# Carbon solubility against SiC under interstitial supersaturation

**The result under comment.** Substitutional carbon in dilute solution in silicon, in equilibrium with a spherical SiC precipitate of radius $r$, has the site fraction

$$x_C=x_C^0\,S_I^{-\beta}\exp\!\left(\frac{2\gamma V_{SiC}}{r\,kT}\right),\qquad \beta=2-v,\qquad v=\frac{V_{SiC}}{V_{Si}}.$$

Here $V_{Si}$ is the volume per silicon lattice site and $V_{SiC}$ the volume per SiC formula unit. $S_I=x_I/x_I^{eq}$ is the self-interstitial supersaturation, $\gamma$ the interface energy per area, and $x_C^0$ the solubility at $S_I=1$ against a flat interface.

**Premises.**

1. Carbon and interstitials are dilute, do not interact, and are counted per lattice site.
2. Temperature and external pressure are fixed.
3. The precipitate is stoichiometric and fills, without misfit, the hole left by the lattice sites it replaces. This is what "volume-neutral" means here.
4. During precipitation no lattice sites are created or removed elsewhere, and the vacancy population does not change.
5. The interface contributes $\gamma A$ to the Gibbs energy, with $\gamma$ independent of $r$.

## Comment 1. Where the 2 in β comes from

Let one formula unit of SiC form. Its volume $V_{SiC}$ replaces $v$ lattice sites, so the number of sites changes by $\Delta N_L=-v$. The number of dissolved carbon atoms changes by $\Delta N_C=-1$, and the number of interstitials by $\Delta N_I=-b$, with $b$ to be found.

The silicon atoms number $N_L-N_C$ on lattice sites, $N_I$ between them, and $n$ in a precipitate of $n$ formula units. Their conservation requires

$$-v+1-b+1=0\quad\Longrightarrow\quad b=2-v=\beta .$$

One unit of the 2 is the site that the carbon atom gives up. The other is the silicon atom that the carbide needs. The same balance can be written as a reaction:

$$\mathrm{C_s}+\beta\,\mathrm{I}+(1-\beta)\,\mathrm{Si_L}\;\rightarrow\;\mathrm{SiC}.$$

Here $\mathrm{Si_L}$ is a silicon atom taken together with its lattice site. For $0<\beta<1$, the fraction $\beta$ of the carbide's silicon comes from interstitials and the rest from the lattice.

## Comment 2. Why the size of dissolved carbon is absent from β

The volume condition concerns the hole and the precipitate that fills it. In the dilute limit the lattice around the hole has the site volume $V_{Si}$, so a hole for one formula unit costs $v$ sites. The lattice contraction around a dissolved carbon atom belongs to the free energy of that atom, and hence to $x_C^0$. It does not alter the count of sites or atoms.

## Comment 3. The free energy behind the mass-action law

Let $g_{Si}$ be the free energy per site of pure silicon and $g_P$ that per formula unit of bulk SiC. Let $g_C$ be the change when carbon replaces silicon on a given site, and $g_I$ the change when an interstitial is added, both without mixing entropy. Then

$$G=N_Lg_{Si}+N_Cg_C+N_Ig_I+ng_P+\gamma A+kT\sum_{j=C,I}N_j\left(\ln\frac{N_j}{N_L}-1\right).$$

The last term follows from the dilute count $N_L^{N_j}/N_j!$ of arrangements and Stirling's formula. The number of equivalent interstitial positions per site is absorbed in $g_I$. Differentiation gives

$$\mu_C=g_C+kT\ln x_C,\qquad \mu_I=g_I+kT\ln x_I,\qquad \mu_L=g_{Si}-kT(x_C+x_I).$$

Since $\mu_C$ is taken at fixed $N_L$, it is the potential for exchanging silicon for carbon. In the dilute limit the last term of $\mu_L$ tends to zero, leaving $\mu_L=g_{Si}$.

## Comment 4. What $S_I=1$ refers to

The reference is equilibrium with a source, such as a surface, where an interstitial can become a lattice atom on a new site. That step has $\Delta N_I=-1$ and $\Delta N_L=+1$, so equilibrium requires $\mu_I=\mu_L$. In the dilute limit,

$$g_I+kT\ln x_I^{eq}=g_{Si}\quad\Longrightarrow\quad \mu_I=g_{Si}+kT\ln S_I .$$

## Comment 5. The factor 2 in the capillary term

For a sphere, $nV_{SiC}=\tfrac43\pi r^3$ and $A=4\pi r^2$. Hence

$$\frac{dr}{dn}=\frac{V_{SiC}}{4\pi r^2},\qquad \frac{dA}{dn}=8\pi r\,\frac{dr}{dn}=\frac{2V_{SiC}}{r}.$$

The volume here is that of the carbide formula unit, because $n$ counts formula units.

## Comment 6. Putting the pieces together

Adding one formula unit changes $G$ by

$$\frac{dG}{dn}=g_P-\mu_C-\beta\mu_I-v\mu_L+\frac{2\gamma V_{SiC}}{r}.$$

Set this to zero and insert the potentials. The silicon reference terms combine through $\beta+v=2$:

$$kT\ln x_C=\left(g_P-g_C-2g_{Si}\right)-\beta kT\ln S_I+\frac{2\gamma V_{SiC}}{r}.$$

For $S_I=1$ and $r\to\infty$ this defines

$$x_C^0=\exp\!\left(\frac{g_P-g_C-2g_{Si}}{kT}\right).$$

Exponentiation gives the stated result. The sign of the exponent follows from the reaction: interstitials are reactants, so raising their potential favours the carbide and lowers the carbon fraction that can coexist with it.

## Comment 7. Equilibrium at finite radius is unstable

Hold $x_C$ and $S_I$ fixed by reservoirs. The one part of $dG/dn$ that then depends on $n$ is the capillary term, and

$$\frac{d^2G}{dn^2}=-\frac{2\gamma V_{SiC}}{3nr}<0 .$$

The equilibrium is therefore a maximum of $G$ along $n$. A precipitate slightly larger than $r$ grows and a slightly smaller one dissolves. The solubility at radius $r$ is the carbon fraction that separates growth from dissolution.

## Comment 8. Fixed $S_I$ requires a supply

Each carbon atom that precipitates removes $\beta$ interstitials. Without a source, $dN_I=\beta\,dN_C$, and for $\beta>0$ the supersaturation falls as carbon leaves solution. The formula then holds with the current value of $S_I$, not the initial one. Keeping $S_I$ constant requires a supply of $\beta$ interstitials per precipitated carbon atom.

## Comment 9. What volume neutrality contributes

Now replace premise 3 by a misfit cost. Let the precipitate absorb $b$ interstitials per carbon atom, at an elastic energy $\tfrac12\kappa(b-\beta)^2$ per formula unit, with $\kappa>0$ independent of $r$. Evaluate the interface area at the stress-free volume. Atom conservation now removes $2-b$ sites per formula unit, and the part of the free energy per formula unit that depends on $b$ or $S_I$ is

$$\phi(b)=-b\,kT\ln S_I+\tfrac12\kappa(b-\beta)^2 .$$

Its minimum lies at $b^*=\beta+(kT/\kappa)\ln S_I$. Inserting $b^*$ gives

$$\ln\frac{x_C}{x_C^0}=-\beta\ln S_I-\frac{kT}{2\kappa}(\ln S_I)^2+\frac{2\gamma V_{SiC}}{r\,kT}.$$

The slope with respect to $\ln S_I$ at fixed $r$ is $-b^*$, the negative of the number of interstitials absorbed. The limit $\kappa\to\infty$ restores volume neutrality and the pure power law.

## Comment 10. Numbers for a Si:C model at 850 °C

Take an interstitial supersaturation held at $S_I=$ 10 and a precipitate radius of 5 nm. The model uses three assumed parameters: a volume ratio $v=$ 1.03, a site volume $V_{Si}=$ 0.02 nm³ and an interface energy $\gamma=$ 0.5 J/m². The results are those of this model.

The volume ratio gives $\beta=2-v=$ 0.97, and the formula-unit volume is $V_{SiC}=vV_{Si}=$ 0.0206 nm³. With $kT=$ 0.0968 eV, the factors are:

| Contribution | Expression | Value |
|---|---|---|
| Interstitials | $S_I^{-\beta}$ | 0.107 |
| Capillarity | $\exp[2\gamma V_{SiC}/(r\,kT)]$ | 1.30 |
| Product | $x_C/x_C^0$ | 0.140 |

Against a flat interface, the supersaturation lowers the solubility by a factor of 9.33. This is less than the supersaturation itself because $\beta<1$. At the chosen radius, capillarity recovers part of the loss, and the solubility lies below $x_C^0$ by a factor of 7.16.

The two effects cancel at the radius

$$r_0=\frac{2\gamma V_{SiC}}{\beta kT\ln S_I},$$

which is 0.595 nm in this model. For a larger precipitate the interstitial factor prevails and $x_C<x_C^0$; for a smaller one capillarity prevails and $x_C>x_C^0$.

Compared with the solubility at $S_I=1$, that at $S_I=$ 10 is lower by the same factor of 9.33 at every precipitate radius. The figure shows both as $x_C/x_C^0$ against $r$ at 850 °C, with $v$, $V_{Si}$ and $\gamma$ fixed at the values above. The curve for $S_I=1$ falls towards 1 from above as $r$ grows, while the supersaturated one crosses 1 at $r_0$ and levels off towards 0.107.

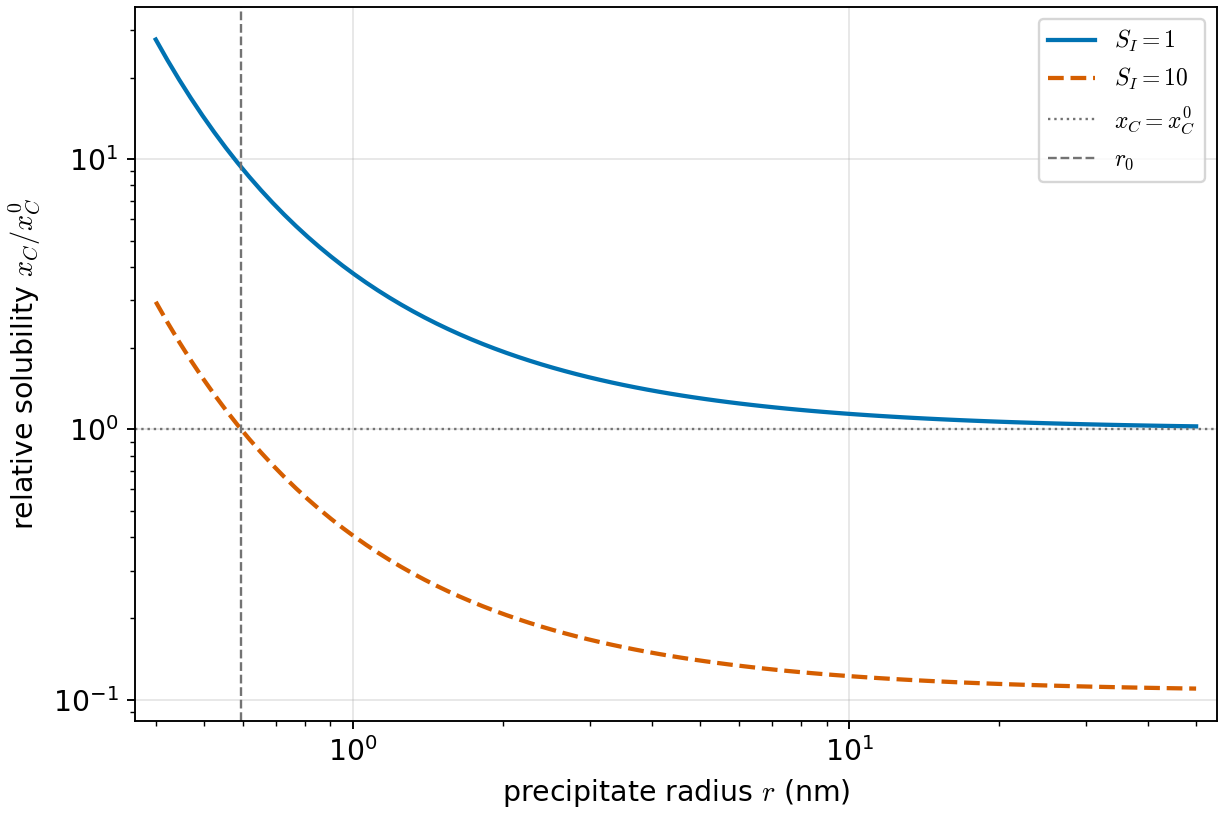

